Oxygen incorporation into SrTiO₃: what the stoichiometric number scales

Lecturer: Write the overall reaction per O₂, with * a free surface site, V_O a doubly charged oxygen vacancy and O(s) a lattice oxygen:

O₂ + 2 V_O + 4 e⁻ ⇌ 2 O(s)

Our model has two elementary steps:

(d) O₂ + 2 * ⇌ 2 O*, once per overall reaction
(i) O* + V_O + 2 e⁻ ⇌ O(s) + *, twice per overall reaction

So σ_d = 1 and σ_i = 2. Activities are dimensionless, adatoms are sparse enough to set the free-site factor to 1, and kinetics is mass action. The reactants of step (i) share one electric potential.

Student: Why should σ enter a thermodynamic ratio? The affinity A doesn't know the mechanism.

Lecturer: A doesn't, but the slow step receives a share of it. Define A = −ΔG = RT ln(K/Q), positive when incorporation is favoured. Free energies add, so A = Σ σⱼAⱼ. If all steps but one are quasi-equilibrated, their Aⱼ tend to zero and A = σA_slow. For that elementary step, mass action gives r₊/r₋ = exp(A_slow/RT). In steady state the overall rate is v = r/σ, so define v₊ = r₊/σ and v₋ = r₋/σ. Then

v₊/v₋ = exp(A/(σRT)).

Student: A step with zero affinity has zero net rate. Your fast step has stopped.

Lecturer: Its affinity is small, not zero. From r = r₊[1 − exp(−Aⱼ/RT)] we get Aⱼ/RT = −ln(1 − r/r₊). At fixed net rate r, this vanishes as r₊ grows.

Student: And the rate constants?

Lecturer: Let K_d and K_i be the step equilibrium constants, so K = K_d K_i². If (i) is slow, equilibrium of (d) gives an adatom activity [K_d a(O₂)]^(1/2), hence

v₊ = (k_i/2) K_d^(1/2) a(O₂)^(1/2) a(V_O) a(e)²
v₋ = (k₋ᵢ/2) a(O).

The prefactors have the ratio k₊/k₋ = K_d^(1/2) K_i = K^(1/2). In general, write v₊ = k₊f₊ and v₋ = k₋f₋ with f₋/f₊ = Q^(1/σ). Since exp(A/(σRT)) = (K/Q)^(1/σ), it follows that k₊/k₋ = K^(1/σ).

Student: I could write the reaction per O atom and change σ at will.

Lecturer: You would halve A and halve σ together. A/σ stays put, and so does v₊/v₋.

Student: Then what does dimensional analysis leave?

Lecturer: The quantities v and v₊ are rates; A and RT are molar energies; σ is a number. So v/v₊ depends on A/RT and σ. The mechanism merges these into x = A/(σRT):

v/v₊ = 1 − e^(−x).

Small |x|: v = v₊(x − x²/2 + …), so the leading law is v = v₊A/(σRT).
Large positive x: v = v₊(1 − e^(−x)), with the exponential as the correction to one-way incorporation.
Large negative x: v = −v₋(1 − e^x), one-way release with its correction.

With the linear law written as v₊x for x > 0 and as v₋x for x < 0 (equivalent to first order), the linear and saturated forms meet at |x| = 1, that is |A| = σRT.

Student: That is one parameter. I count three.

Lecturer: Vary them separately. At fixed A and σ, high T gives the linear regime and low T the one-way regime, with crossover at T = |A|/(σR). At fixed A and T, large σ gives the linear regime and small σ the one-way regime, with crossover at σ = |A|/RT. The corrections are those above, with x inserted. These statements concern v/v₊; v₊ may itself depend on T.

Student: In a furnace I set pressure, not affinity.

Lecturer: Take ideal O₂ gas and hold the solid's activities fixed, as at the start of a pressure step. With P = p/p_eq, A = RT ln P. Then x = (ln P)/σ, independent of T at fixed P. Here v₋ keeps its equilibrium value v₀, so

v = v₀(P^(1/σ) − 1).

For P ≫ 1 the rate scales as P when (d) is slow and as P^(1/2) when (i) is slow; the leading correction is −v₀. The crossover pressure is p_eq e^σ. With p_eq = 1000 Pa, it is 2720 Pa for σ = 1 and 7390 Pa for σ = 2.

Student: Near equilibrium, do I multiply x by v₊ or v₀?

Lecturer: Either, to first order. The second-order terms differ: v = v₊(x − x²/2) but v = v₀(x + x²/2). For x > 0, v₀x is too low and v₊x too high, because 1 − e^(−x) < x < e^x − 1.

Student: You still assume which step is slow. Where does that break?

Lecturer: Keep both steps. Let e_d and e_i be their exchange rates at p_eq, in step events per surface cell per second, and let θ be the adatom coverage divided by its equilibrium value. Steady state requires

v = e_d(P − θ²) = (e_i/2)(θ − 1).

With b = e_i/(2e_d), this is θ² + bθ − (P + b) = 0, whose positive root is

θ = [−b + √(b² + 4P + 4b)]/2.

Expanding at fixed P > 0:

b → 0: v = (e_i/2)(√P − 1)[1 − b/(2√P) + …], the σ = 2 law
b → ∞: v = e_d(P − 1)[1 − 2/b + …], the σ = 1 law

For P ≠ 1, equating the two leading laws gives the crossover b = √P + 1. It tends to 2 near equilibrium and grows as √P far above it.

The net rate v/e_d is plotted against b at fixed P = 20, with both steps kept and for the two leading laws. The full result follows the σ = 2 law at small b and levels off at the σ = 1 law at large b. It stays below both laws where they cross, at b = 5.47.

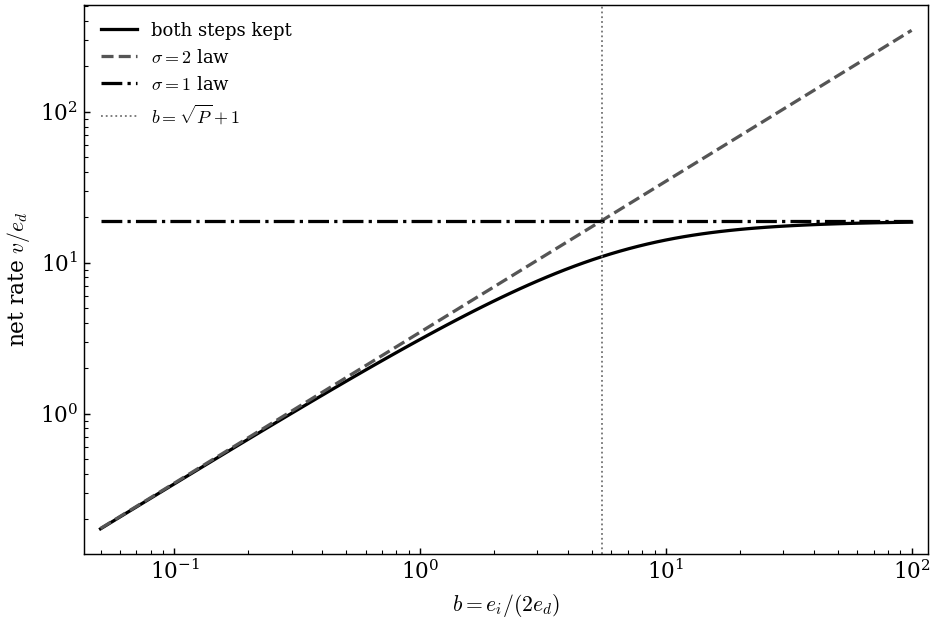

Student: So near equilibrium the steps are equally limiting when e_i = e_d?

Lecturer: No, when e_i = 4e_d. Linearise: σⱼv = eⱼAⱼ/RT, so A/RT = v Σ σⱼ²/eⱼ, and

v = (A/RT)/(1/e_d + 4/e_i).

Each resistance carries σ². One factor comes from sharing the affinity, the other from counting step events.

Student: What about very low pressure? Your small-b correction blows up.

Lecturer: The small-b expansion at fixed P is then not uniform in P. At P = 0 and small b, θ tends to √b, so v = −(e_i/2)(1 − √b + …). In θ² = P + b(1 − θ), the terms P and b compete, which puts this crossover at P ≈ b.

Student: Numbers, please.

Lecturer: Take T = 1000 K and the same p_eq. Assume e_d = 0.1 s⁻¹ and e_i = 0.01 s⁻¹. Then b = 0.0500, and the low-pressure crossover lies near 50 Pa. Rates below are O₂ per surface cell.

Step to p = 1100 Pa:
A = 0.792 kJ/mol; x = 0.0477 for σ = 2
linear law v₀x: 2.38 × 10⁻⁴ s⁻¹
σ = 2 law: 2.44 × 10⁻⁴ s⁻¹
both steps kept: 2.38 × 10⁻⁴ s⁻¹

Step to p = 20000 Pa:
A = 24.9 kJ/mol; x = 1.50 for σ = 2
linear law v₀x: 0.00749 s⁻¹
σ = 2 law: 0.0174 s⁻¹
both steps kept: 0.0173 s⁻¹

Holding the second A fixed, the temperature crossover for σ = 2 is at 1500 K.

Student: Those are rates per cell. I want a flux.

Lecturer: Assume one adsorption site per a² on a flat (001) face. The compiled room-temperature lattice constant is a = 3.905 Å (Zhang, 2017). Referred to that room-temperature area, the second step gives a model flux v/a² = 1.13 × 10¹³ O₂ cm⁻² s⁻¹. The oxygen-atom flux is twice that.

Student: And if I had used σ = 1 with the same v₀?

Lecturer: You would predict 0.0950 s⁻¹ for the second step, larger than the σ = 2 law by the factor √P + 1 = 5.47. For the first step the factor is 2.05, and it tends to 2 at equilibrium. That limiting factor is the ratio of the two stoichiometric numbers.